\section{Saturated amplitude of a parametrically driven Duffing resonator}

\subsection{One mode of a tension-modulated beam}

A beam of length $L$, width $b$ and thickness $d$ lies along $z$ and deflects by $y(z,t)$ in the direction of its thickness. It has density $\rho$, Young's modulus $E$, cross-section $S=bd$ and second moment of area $I=bd^3/12$. The model is a linearly elastic Euler--Bernoulli beam with hinged ends and small slopes, without axial inertia or piezoelectric coupling. A prescribed axial displacement of one support gives the straight beam the tension $T_0+T_1\cos2\omega t$, with $T_0\ge0$ and $T_1>0$. Deflection lengthens the centre line by $\frac12\int_0^L y_z^2\,dz$ and so adds to the tension. With a viscous force $-2\gamma\rho S y_t$ per unit length, $\gamma>0$,
\begin{equation}
\rho S\,(y_{tt}+2\gamma y_t)+EI\,y_{zzzz}
=\Big[T_0+T_1\cos2\omega t+\frac{ES}{2L}\int_0^L y_z^2\,dz\Big]y_{zz}.
\label{eq:pd-beam}
\end{equation}

The shape $y=x(t)\sin kz$, with $k=\pi/L$, satisfies the end conditions $y=y_{zz}=0$. The bracket in Eq.~\eqref{eq:pd-beam} does not depend on $z$, and its last term equals $ESk^2x^2/4$. Every term of the equation is therefore proportional to $\sin kz$, and this shape solves it if
\begin{equation}
\ddot x+\frac{\omega_0}{Q}\dot x+\omega_0^2\,(1+h\cos2\omega t)\,x+\alpha x^3=0,
\label{eq:pd-duffing}
\end{equation}
where $Q=\omega_0/2\gamma$ and, with the Euler load $P=EIk^2$,
\begin{equation}
\omega_0^2=\frac{k^2(P+T_0)}{\rho S},\qquad
h=\frac{T_1}{P+T_0},\qquad
\alpha=\frac{Ek^4}{4\rho}>0.
\label{eq:pd-coeff}
\end{equation}
Thus $x$ is the midpoint deflection, $h$ the relative modulation of the stiffness and $\alpha$ the cubic coefficient per unit mass. Stability below means stability against perturbations within this mode.

\subsection{Two basis functions in time}

The coefficients of $\cos\omega t$ and $\sin\omega t$ are collected in a complex amplitude $A$, defined by
\begin{equation}
x=\mathrm{Re}\,(Ae^{i\omega t}),\qquad
\dot x=\mathrm{Re}\,(i\omega Ae^{i\omega t}).
\end{equation}
Equation~\eqref{eq:pd-duffing} then becomes
\begin{equation}
\dot A=-\frac{i}{\omega}e^{-i\omega t}
\big[(\omega^2-\omega_0^2)x-2\gamma\dot x-h\omega_0^2x\cos2\omega t-\alpha x^3\big].
\label{eq:pd-A}
\end{equation}
The two-function model is defined by replacing the right side with its mean over a period $2\pi/\omega$ at fixed $A$. The means of $e^{-i\omega t}$ times $x$, $\dot x$, $x\cos2\omega t$ and $x^3$ are $A/2$, $i\omega A/2$, $A^*/4$ and $3|A|^2A/8$, respectively. Hence
\begin{equation}
\dot A=-\gamma A+i\,(\beta|A|^2-\Delta)\,A+ipA^*,
\label{eq:pd-slow}
\end{equation}
with
\begin{equation}
\Delta=\frac{\omega^2-\omega_0^2}{2\omega},\qquad
p=\frac{h\omega_0^2}{4\omega},\qquad
\beta=\frac{3\alpha}{8\omega}.
\label{eq:pd-rates}
\end{equation}
A fixed point of Eq.~\eqref{eq:pd-slow} is a sinusoid whose residual in Eq.~\eqref{eq:pd-duffing} is orthogonal to both basis functions.

\subsection{Closed solution and stability}

For $A=ae^{i\varphi}$ with $a>0$, so that $x=a\cos(\omega t+\varphi)$, Eq.~\eqref{eq:pd-slow} separates into
\begin{equation}
\dot a=a\,(p\sin2\varphi-\gamma),\qquad
\dot\varphi=\beta a^2-\Delta+p\cos2\varphi.
\label{eq:pd-polar}
\end{equation}
For $p<\gamma$ every motion decays to rest; from here on $p>\gamma$. The cubic term is absent from the equation for $\dot a$. It limits the growth through the phase, which it shifts until the gain $p\sin2\varphi$ equals the loss $\gamma$. With $s=\sqrt{p^2-\gamma^2}$, the fixed points obey
\begin{equation}
\sin2\varphi_\pm=\frac{\gamma}{p},\qquad
\cos2\varphi_\pm=\mp\frac{s}{p},\qquad
\beta a_\pm^2=\Delta\pm s.
\label{eq:pd-fixed}
\end{equation}
Each branch exists where $\Delta\pm s>0$. Inserting Eq.~\eqref{eq:pd-rates} gives
\begin{equation}
a_\pm^2=\frac{4}{3\alpha}\left[\omega^2-\omega_0^2
\pm\sqrt{\frac{h^2\omega_0^4}{4}-\frac{\omega_0^2\omega^2}{Q^2}}\,\right].
\label{eq:pd-closed}
\end{equation}

The Jacobian of Eq.~\eqref{eq:pd-polar} in the variables $(a,\varphi)$ at these points is
\begin{equation}
J_\pm=\begin{pmatrix}0&\mp2sa_\pm\\ 2\beta a_\pm&-2\gamma\end{pmatrix},
\qquad \mathrm{tr}\,J_\pm=-2\gamma,\qquad
\det J_\pm=\pm4s\beta a_\pm^2.
\end{equation}
The lower branch has a negative determinant and consists of saddles. The upper branch has a positive determinant and a negative trace, so it is asymptotically stable, with eigenvalues
\begin{equation}
\lambda=-\gamma\pm\sqrt{\gamma^2-4s(\Delta+s)}.
\label{eq:pd-eig}
\end{equation}
Equation~\eqref{eq:pd-fixed} fixes $2\varphi$ modulo $2\pi$. The upper branch therefore holds two states of equal amplitude,
\begin{equation}
\varphi_+=\frac{\pi}{2}-\frac12\arcsin\frac{\gamma}{p}
\qquad\text{and}\qquad \varphi_++\pi.
\label{eq:pd-phase}
\end{equation}
They are exchanged by $x\to-x$, which is also a symmetry of Eq.~\eqref{eq:pd-duffing}.

Linearizing Eq.~\eqref{eq:pd-slow} about $A=0$ gives the eigenvalues $-\gamma\pm\sqrt{p^2-\Delta^2}$, one of which is positive if $|\Delta|<s$. There are thus three regimes. For $\Delta<-s$ the state of rest is stable and is the sole fixed point. For $|\Delta|<s$ it is unstable and the two oscillating states are stable. For $\Delta>s$ rest and both oscillating states are stable, and the two saddles exist as well.

\subsection{Comparison with the general statement}

Consider any resonator that obeys Eq.~\eqref{eq:pd-duffing} with $\alpha>0$ and $hQ>2$, and define
\begin{equation}
\delta=\frac{\omega-\omega_0}{\omega_0},\qquad
\sigma=\sqrt{\frac{h^2}{16}-\frac{1}{4Q^2}}.
\end{equation}
Let $\delta$, $h$, $1/Q$ and $\alpha a^2/\omega_0^2$ scale with one small parameter $\epsilon$ at fixed ratios, with $\delta+\sigma>0$. To leading order the coefficients of Eq.~\eqref{eq:pd-rates} are $\Delta=\omega-\omega_0$, $p=h\omega_0/4$ and $\beta=3\alpha/8\omega_0$. The upper branch of Eq.~\eqref{eq:pd-fixed} becomes the general result
\begin{equation}
a^2=\frac{8\omega_0}{3\alpha}\left[\omega-\omega_0
+\sqrt{\Big(\frac{h\omega_0}{4}\Big)^2-\Big(\frac{\omega_0}{2Q}\Big)^2}\,\right].
\label{eq:pd-general}
\end{equation}
The right side of Eq.~\eqref{eq:pd-A} is smooth, periodic in time and of order $\epsilon\omega_0a$, and the two fixed points are hyperbolic. By the averaging theorem, Eq.~\eqref{eq:pd-duffing} then has, for sufficiently small $\epsilon$, two stable periodic solutions of opposite sign whose amplitude is given by Eq.~\eqref{eq:pd-general} up to a relative correction of order $\epsilon$.

Equations~\eqref{eq:pd-closed} and \eqref{eq:pd-general} coincide at $\omega=\omega_0$. At other frequencies the bracket of the former is $\omega_0^2[2\delta+\delta^2+2\sigma-\delta/(2Q^2\sigma)+O(\epsilon^3)]$ on the upper branch, so that
\begin{equation}
r\equiv\frac{a_+^2}{a^2}-1
=\frac{\delta}{2(\delta+\sigma)}\Big(\delta-\frac{1}{2Q^2\sigma}\Big)+O(\epsilon^2).
\label{eq:pd-diff}
\end{equation}
The two-function solution leaves in Eq.~\eqref{eq:pd-duffing} the residual $\mathrm{Re}\,[(h\omega_0^2A/2+\alpha A^3/4)e^{3i\omega t}]$. Dividing its coefficient by $9\omega^2-\omega_0^2\simeq8\omega_0^2$ gives the leading third harmonic $\mathrm{Re}\,(A_3e^{3i\omega t})$, with
\begin{equation}
\frac{A_3}{A}=\frac{h}{16}+\frac{\alpha A^2}{32\omega_0^2}.
\label{eq:pd-third}
\end{equation}
This ratio is of order $\epsilon$, as is $r$. The quantity $r$ thus compares the two closed forms and leaves out the effect of the third harmonic.

For the beam, Eq.~\eqref{eq:pd-coeff} gives $\alpha/\omega_0^2=3P/[d^2(P+T_0)]$, and Eq.~\eqref{eq:pd-general} reads
\begin{equation}
a^2=\frac{8d^2}{9}\Big(1+\frac{T_0}{P}\Big)(\delta+\sigma).
\label{eq:pd-beamamp}
\end{equation}
At fixed $\delta$, $h$, $Q$ and $T_0/P$ the amplitude is proportional to the thickness.

\subsection{Numbers for a quartz beam}

Let the beam lie along the $c$ axis of trigonal $\alpha$-quartz. An axial strain $e_3$ with free side faces produces the transverse strains $e_1=e_2=-C_{13}e_3/(C_{11}+C_{12})$ and no shear, whence
\begin{equation}
E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}}.
\end{equation}
The compiled values at 298~K (Xie 2023), $C_{11}=86.79$, $C_{12}=6.986$, $C_{13}=11.75$ and $C_{33}=105.49$~GPa, give $E=102.5$~GPa. The compiled lattice constants at 298~K (Sutter 2016) are $a_h=4.9137$~\AA{} and $c_h=5.4047$~\AA. With an assumed number of 3 SiO$_2$ units, each of mass 60.08~amu, in the cell volume $\sqrt3\,a_h^2c_h/2$, the density is $\rho=2.65$~g\,cm$^{-3}$.

The assumed parameters of the model beam are $L=200~\mu$m, $b=5~\mu$m, $d=2~\mu$m, $T_0=20~\mu$N and $Q=2000$; the results below belong to this model. They give $P=84.3~\mu$N, $\omega_0/2\pi=156.9$~kHz and $\alpha=0.589~\mu\mathrm{m}^{-2}\,\mu\mathrm{s}^{-2}$. The threshold $h=2/Q$ at $\omega=\omega_0$ corresponds to $T_1=0.104~\mu$N. A drive $T_1=0.2~\mu$N, for which $hQ/2=1.92$, lies above it. To leading order the state of rest is then unstable for $|\omega-\omega_0|/2\pi<\sigma\omega_0/2\pi=64.2$~Hz.

At $\omega=\omega_0$ a small disturbance grows at the rate $p-\gamma=226~\mathrm{s}^{-1}$. The stable states have the amplitude $a=42.4$~nm and the phases $74.3^\circ$ and $254.3^\circ$. By Eq.~\eqref{eq:pd-eig} they are approached with a decay time $1/\gamma=4.06$~ms, while the envelope oscillates at $\sqrt{4s^2-\gamma^2}/2\pi=122$~Hz. Equation~\eqref{eq:pd-third} gives $|A_3/A|=92$~ppm.

At other frequencies the two closed forms give the following amplitudes.
\begin{center}
\begin{tabular}{rrrrrl}
\hline
$(\omega-\omega_0)/2\pi$ & $a_+$, Eq.~\eqref{eq:pd-closed} & $a$, Eq.~\eqref{eq:pd-general} & $r$, direct & $r$, Eq.~\eqref{eq:pd-diff} & state of rest\\
(Hz) & (nm) & (nm) & (ppm) & (ppm) & \\
\hline
$-40$ & $26.03$ & $26.02$ & $464.2$ & $464.3$ & unstable\\
$40$ & $54.03$ & $54.03$ & $-9.8$ & $-9.8$ & unstable\\
$200$ & $86.07$ & $86.05$ & $366.7$ & $366.8$ & stable\\
$1000$ & $172.96$ & $172.71$ & $2850.0$ & $2850.6$ & stable\\
\hline
\end{tabular}
\end{center}
In every row the two values of the squared amplitude differ by less than one per cent. In the last two rows the oscillating pair coexists with stable rest, and the saddles lie at $a_-=61.7$~nm and $162$~nm, respectively.

The stable amplitude $a_+$ rises from zero at a detuning of $-64.2$~Hz, where rest loses its stability, and the saddles $a_-$ branch off at $+64.2$~Hz, where rest regains it. The figure shows both branches of Eq.~\eqref{eq:pd-closed} for the model beam at $T_1=0.2~\mu$N and $Q=2000$, each drawn at zero where it does not exist. On this scale the general result, Eq.~\eqref{eq:pd-general}, cannot be told apart from $a_+$.

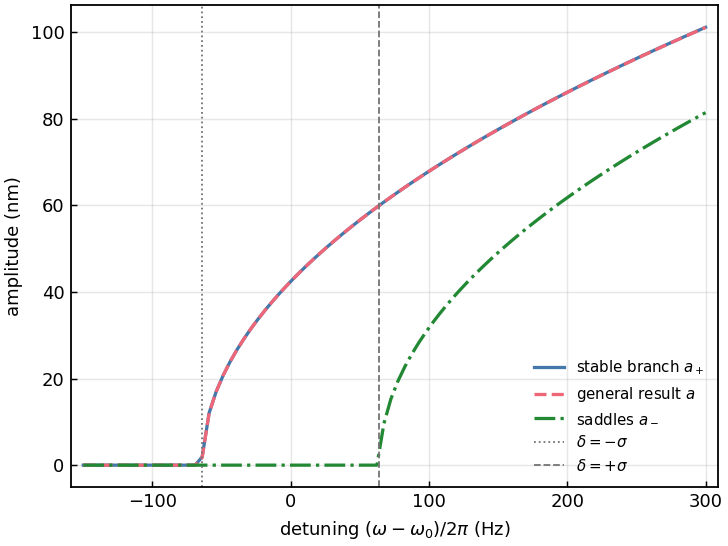

